# Ion–neutral synergy in silicon etching by F atoms and SF$_k^+$ ions

## Result

A plane silicon surface receives a flux $\Gamma_n$ of F atoms and a flux $\Gamma_i$ of SF$_k^+$ ions from an SF$_6$ plasma, where $k$ counts the F atoms in an ion. In the Langmuir site-balance model the steady fluorine coverage $\theta$ and the etch rate $R$ (depth per time) are

$$\theta=\frac{1}{1+\dfrac{xY\Gamma_i}{s\Gamma_n}},\qquad R=\frac{Y\Gamma_i}{N}\,\theta. \tag{1}$$

With the ion-limited rate $R_i$ and the neutral-limited rate $R_n$,

$$R_i=\frac{Y\Gamma_i}{N},\qquad R_n=\frac{s\Gamma_n}{xN},\qquad \frac1R=\frac1{R_i}+\frac1{R_n}. \tag{2}$$

The reciprocals of the two limiting rates add, as resistances in series do.

**Symbols.** $N$ is the number of Si atoms per volume. $Y$ is the mean number of Si atoms removed per ion from a fully fluorinated surface. $s$ is the probability that an F atom sticks when it strikes a vacant site. $x$ is the mean number of adsorbed F atoms that leave with one Si atom. A site holds at most one F atom, and $\theta$ is the occupied fraction of the sites.

**Premises.**

1. F atoms stick on vacant sites with probability $s$ and are reflected from occupied ones.
2. An ion removes $Y\theta$ Si atoms on average, so that a bare surface is not sputtered.
3. Si and adsorbed F leave the surface through ion impact alone. Spontaneous etching and thermal desorption are left out.
4. The F atoms bound in the ions do not enter the site balance.
5. The number $\sigma$ of sites per area stays constant while the surface recedes.
6. $s$, $x$ and $Y$ do not depend on the fluxes. The ion energy and the mixture of ions are held fixed.

## Problem

A model silicon surface is etched under the following conditions. The rows marked "assumed" are parameters of the model, and the results are those of this model.

| Quantity | Value | Status |
|---|---|---|
| partial pressure of F atoms, $p$ | 0.2 Pa | given |
| temperature of the F atoms, $T$ | 400 K | given |
| mass of an F atom, $m$ | 19.0 amu | given |
| current density of positive ions, $J$ | 1 mA/cm² | given |
| depth to be etched, $d$ | 500 nm | given |
| yield, $Y$ | 2 | assumed |
| sticking probability, $s$ | 0.1 | assumed |
| F atoms per removed Si atom, $x$ | 4 | assumed |
| Si atoms per volume, $N$ | 5 × 10²² cm⁻³ | assumed |
| sites per area, $\sigma$ | 10¹⁵ cm⁻² | assumed |

Each ion carries the charge $+e$. The current density $J$ counts the ions that reach the surface and no electrons. The F atoms that move toward the surface have the Maxwell distribution of an ideal gas at $p$ and $T$.

Find:

**(a)** the two fluxes;

**(b)** the coverage, the two limiting rates, the etch rate and the time for the depth $d$ at the steady rate;

**(c)** the factor by which the etch rate grows when the ion flux alone is doubled, and the factor when the F flux alone is doubled;

**(d)** the ion current density that gives an etch rate of 2 nm/s at the same F flux;

**(e)** the time constant with which the coverage settles after the ions are switched on, and the largest change that this start makes to the etch time of part (b);

**(f)** the yield $Y'$ and the sticking probability $s'$ of a second model surface with the same $N$ and $x$, under the same F flux. Its given steady etch rates are 1.0 nm/s at 0.5 mA/cm² and 1.6 nm/s at 1.5 mA/cm².

## Answers

| Part | Result |
|---|---|
| (a) | $\Gamma_n$ = 6.04 × 10¹⁷ cm⁻² s⁻¹, $\Gamma_i$ = 6.24 × 10¹⁵ cm⁻² s⁻¹ |
| (b) | $\theta$ = 0.548, $R_i$ = 2.50 nm/s, $R_n$ = 3.02 nm/s, $R$ = 1.37 nm/s, time 366 s |
| (c) | factor 1.38 for the ions, factor 1.29 for the F atoms |
| (d) | 2.37 mA/cm² |
| (e) | time constant 9.06 ms, etch time shorter by less than 7.48 ms |
| (f) | $Y'$ = 2.85, $s'$ = 0.0756 |

## Solution

### Derivation of the site balance

Consider unit area of the surface. F atoms arrive at the rate $\Gamma_n$. The fraction $1-\theta$ of them meets a vacant site, and the fraction $s$ of those sticks. The uptake of fluorine is therefore $s\Gamma_n(1-\theta)$.

Ions arrive at the rate $\Gamma_i$ and remove $Y\theta$ Si atoms each, so Si leaves at the rate $Y\Gamma_i\theta$. Every removed Si atom takes $x$ adsorbed F atoms with it on average. The loss of fluorine is $xY\Gamma_i\theta$.

If the ions are a mixture with fluxes $\Gamma_j$ and yields $Y_j$, the Si loss is $\theta\sum_j Y_j\Gamma_j$. This equals $Y\Gamma_i\theta$ with $\Gamma_i=\sum_j\Gamma_j$ and the flux-weighted mean $Y=\sum_jY_j\Gamma_j/\Gamma_i$. One yield thus describes the whole mixture while its composition is fixed.

In the steady state uptake equals loss:

$$s\Gamma_n(1-\theta)=xY\Gamma_i\theta. \tag{3}$$

Collecting the terms in $\theta$ gives

$$\theta=\frac{s\Gamma_n}{s\Gamma_n+xY\Gamma_i},$$

and division of numerator and denominator by $s\Gamma_n$ gives the coverage in (1).

The surface recedes by the volume of Si removed per area and time. That volume is the atomic loss $Y\Gamma_i\theta$ divided by $N$, which is the rate in (1). Its reciprocal is

$$\frac1R=\frac{N}{Y\Gamma_i}\left(1+\frac{xY\Gamma_i}{s\Gamma_n}\right)=\frac{N}{Y\Gamma_i}+\frac{xN}{s\Gamma_n},$$

which is (2). Both terms are times per depth.

Three consequences follow.

- **Synergy.** With ions and no F atoms, (3) gives $\theta=0$ and hence $R=0$. With F atoms and no ions, it gives $\theta=1$, but $R=0$ because $\Gamma_i=0$. With both fluxes present $R>0$, so the joint rate exceeds the sum of the two separate rates.
- **Bounds.** Both terms in (2) are positive, so $R$ is smaller than either limiting rate. The sum is at most twice its larger term, so $R$ is at least half of the smaller limiting rate.
- **Coverage as a ratio of rates.** From (1), $\theta=R/R_i$. From (2), $1-\theta=R/R_n$.

### (a) Fluxes

Let $v$ be the velocity component toward the surface and $n=p/(k_BT)$ the density of the F gas. The atoms with $v>0$ strike the surface, so

$$\Gamma_n=n\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{p}{\sqrt{2\pi mk_BT}}. \tag{4}$$

The unit of the last form is Pa/(kg m s⁻¹) = m⁻² s⁻¹. The density is

$n$ = 0.2 Pa / ($k_B$ × 400 K) = 3.62 × 10¹³ cm⁻³,

and the root in the middle form of (4) is 167 m/s. Their product is

$\Gamma_n$ = 6.04 × 10²¹ m⁻² s⁻¹ = 6.04 × 10¹⁷ cm⁻² s⁻¹.

Each ion brings the charge $e$, so $\Gamma_i=J/e$:

$\Gamma_i$ = 1 mA/cm² / $e$ = 6.24 × 10¹⁵ cm⁻² s⁻¹.

### (b) Coverage, rates and time

The two coefficients of the balance (3) are

$s\Gamma_n$ = 0.1 × 6.04 × 10¹⁷ cm⁻² s⁻¹ = 6.04 × 10¹⁶ cm⁻² s⁻¹,

$xY\Gamma_i$ = 4 × 2 × 6.24 × 10¹⁵ cm⁻² s⁻¹ = 4.99 × 10¹⁶ cm⁻² s⁻¹.

Their ratio $xY\Gamma_i/(s\Gamma_n)$ is 0.826, a pure number, and (1) gives $\theta$ = 0.548.

The limiting rates are

$R_i$ = 2 × (6.24 × 10¹⁵ cm⁻² s⁻¹) / (5 × 10²² cm⁻³) = 2.50 × 10⁻⁷ cm/s = 2.50 nm/s,

$R_n$ = (6.04 × 10¹⁶ cm⁻² s⁻¹) / (4 × 5 × 10²² cm⁻³) = 3.02 × 10⁻⁷ cm/s = 3.02 nm/s.

The reciprocals add:

$1/R$ = 0.401 s/nm + 0.331 s/nm = 0.731 s/nm,

so $R$ = 1.37 nm/s. The time for the depth $d$ at this rate is

$d/R$ = 500 nm / (1.37 nm/s) = 366 s.

**Fluorine budget.** The fluorine that leaves with the silicon is $xNR$ = 2.73 × 10¹⁶ cm⁻² s⁻¹. The uptake $s\Gamma_n(1-\theta)$ is 2.73 × 10¹⁶ cm⁻² s⁻¹, in agreement with (3). The fraction of the incident F atoms that is consumed is $s(1-\theta)$ = 0.0452.

### (c) Response to the fluxes

Multiply the ion flux by $a$ and the F flux by $b$. By (2) the new rate $R_{ab}$ obeys

$$\frac{1}{R_{ab}}=\frac{1}{aR_i}+\frac{1}{bR_n}.$$

Multiplication by $R$, with $R/R_i=\theta$ and $R/R_n=1-\theta$, gives

$$\frac{R_{ab}}{R}=\left(\frac{\theta}{a}+\frac{1-\theta}{b}\right)^{-1}, \tag{5}$$

where $\theta$ is the coverage before the change. Doubling one flux at a time gives

$$\frac{R_{21}}{R}=\frac{2}{2-\theta},\qquad \frac{R_{12}}{R}=\frac{2}{1+\theta}.$$

The values are 1.38 for the doubled ion flux and 1.29 for the doubled F flux. The corresponding rates are 1.88 nm/s and 1.77 nm/s.

For small changes, the differential of (2) gives

$$\frac{dR}{R}=\theta\,\frac{d\Gamma_i}{\Gamma_i}+(1-\theta)\,\frac{d\Gamma_n}{\Gamma_n}.$$

The coverage is therefore the exponent with which the rate follows the ion flux locally, and the vacant fraction is the exponent for the F flux. The two exponents are equal at $\theta=1/2$, where $xY\Gamma_i=s\Gamma_n$. At the given F flux this happens at the current density

$$J_{1/2}=\frac{e\,s\Gamma_n}{xY},$$

which is 1.21 mA/cm². The given current density lies below it. Hence $\theta>1/2$, and the ion flux has the stronger influence.

How does the etch rate pass from the ion limit to the neutral limit as the ion current density grows? The plot shows $R$, $R_i$ and $R_n$ against $J$ on logarithmic axes, with $\Gamma_n$ = 6.04 × 10¹⁷ cm⁻² s⁻¹, $Y$ = 2, $s$ = 0.1, $x$ = 4 and $N$ = 5 × 10²² cm⁻³ held fixed. The rate follows $R_i$ at low $J$ and levels off toward $R_n$ at high $J$; at $J_{1/2}$ = 1.21 mA/cm², where the two limits cross, it is half of either.

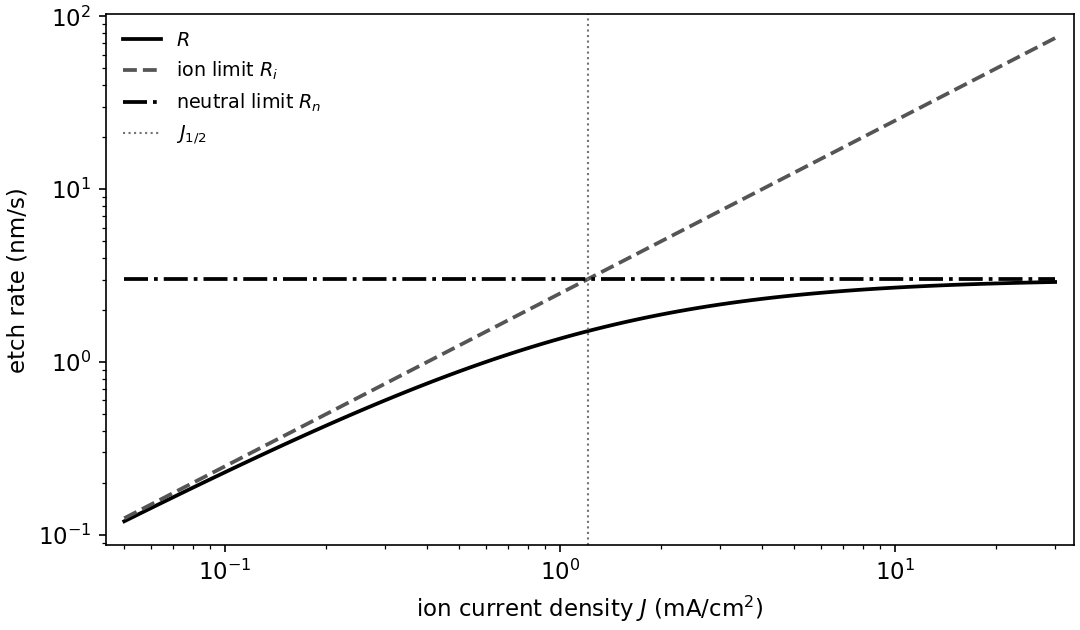

### (d) Current density for a required rate

Let $R_t$ be the required rate. Equation (2) with fixed $R_n$ requires

$$\frac{N}{Y\Gamma_i}=\frac1{R_t}-\frac1{R_n}.$$

The left side is positive, so a solution exists for $R_t<R_n$ and for no larger rate. With $\Gamma_i=J_t/e$,

$$J_t=\frac{eN}{Y}\,\frac{R_t}{1-R_t/R_n}. \tag{6}$$

The required 2 nm/s lies below $R_n$ = 3.02 nm/s. The first factor with $R_t$ is

$eNR_t/Y$ = $e$ × 5 × 10²² cm⁻³ × 2 nm/s / 2 = 0.801 mA/cm².

This is the current density that would suffice at full coverage. The coverage at the required rate is $1-R_t/R_n$ = 0.338. Division gives $J_t$ = 2.37 mA/cm².

The rate has grown by the factor 1.46 from its value in part (b), and the current density by the factor 2.37. The second factor is larger because the coverage falls as the ion flux rises.

### (e) Start of the ion flux

Before $t=0$ the surface receives F atoms and no ions, long enough to reach the steady coverage 1. The ions are switched on at $t=0$. Let $q(t)$ be the coverage from then on, with $q(0)=1$. The number of adsorbed F atoms per area is $\sigma q$, and it changes by uptake minus loss:

$$\sigma\frac{dq}{dt}=s\Gamma_n(1-q)-xY\Gamma_i\,q. \tag{7}$$

The right side vanishes at $q=\theta$ and is linear in $q$ with slope $-(s\Gamma_n+xY\Gamma_i)$. The solution is

$$q(t)=\theta+(1-\theta)e^{-t/\tau},\qquad \tau=\frac{\sigma}{s\Gamma_n+xY\Gamma_i}.$$

Numerically,

$\tau$ = (10¹⁵ cm⁻²) / (1.10 × 10¹⁷ cm⁻² s⁻¹) = 9.06 ms.

The instantaneous etch rate is $R_iq(t)$. It starts at $R_i$ and falls to $R=R_i\theta$. Integration gives the depth

$$D(t)=Rt+(R_i-R)\,\tau\left(1-e^{-t/\tau}\right). \tag{8}$$

The second term is positive and smaller than $(R_i-R)\tau$ = 0.0102 nm. The depth $d$ is therefore reached before the time $d/R$. The gain in time is less than

$$\frac{(R_i-R)\tau}{R}=\frac{1-\theta}{\theta}\,\tau,$$

where $R_i/R=1/\theta$ was used. This bound is 7.48 ms, which is the fraction 2.05 × 10⁻⁵ of the time $d/R$ found in part (b).

### (f) Yield and sticking probability from two rates

With $\Gamma_i=J/e$, equation (2) is a straight line in $1/J$:

$$\frac1R=A+\frac{B}{J},\qquad A=\frac{xN}{s'\Gamma_n},\qquad B=\frac{eN}{Y'}. \tag{9}$$

Two readings $(J_1,R_1)$ and $(J_2,R_2)$ fix the line:

$$B=\frac{1/R_1-1/R_2}{1/J_1-1/J_2},\qquad A=\frac1{R_1}-\frac{B}{J_1}.$$

At the first reading the total is $1/R_1$ = 1 s/nm. Its ion part is $B/J_1$ = 0.562 s/nm, and its neutral part is $A$ = 0.438 s/nm. The neutral-limited rate of this surface is $1/A$ = 2.29 nm/s.

Solving (9) for the two parameters gives

$$Y'=\frac{eN}{B},\qquad s'=\frac{xN}{A\,\Gamma_n}.$$

In the first expression $eN$ is a charge per volume, and $1/B$ is a rate per current density, which is a volume per charge. In the second, $N/A$ is a flux and is divided by a flux. Both results are pure numbers: $Y'$ = 2.85 and $s'$ = 0.0756.

The intercept contains $s'$ and $x$ through their ratio alone. The two rates therefore determine $s'/x$ = 0.0189 for the assumed $N$, and the value of $s'$ rests in addition on the assumed $x$.

Insertion of $Y'$ and $s'$ into (2) returns 1 nm/s at 0.5 mA/cm² and 1.60 nm/s at 1.5 mA/cm², the two given rates.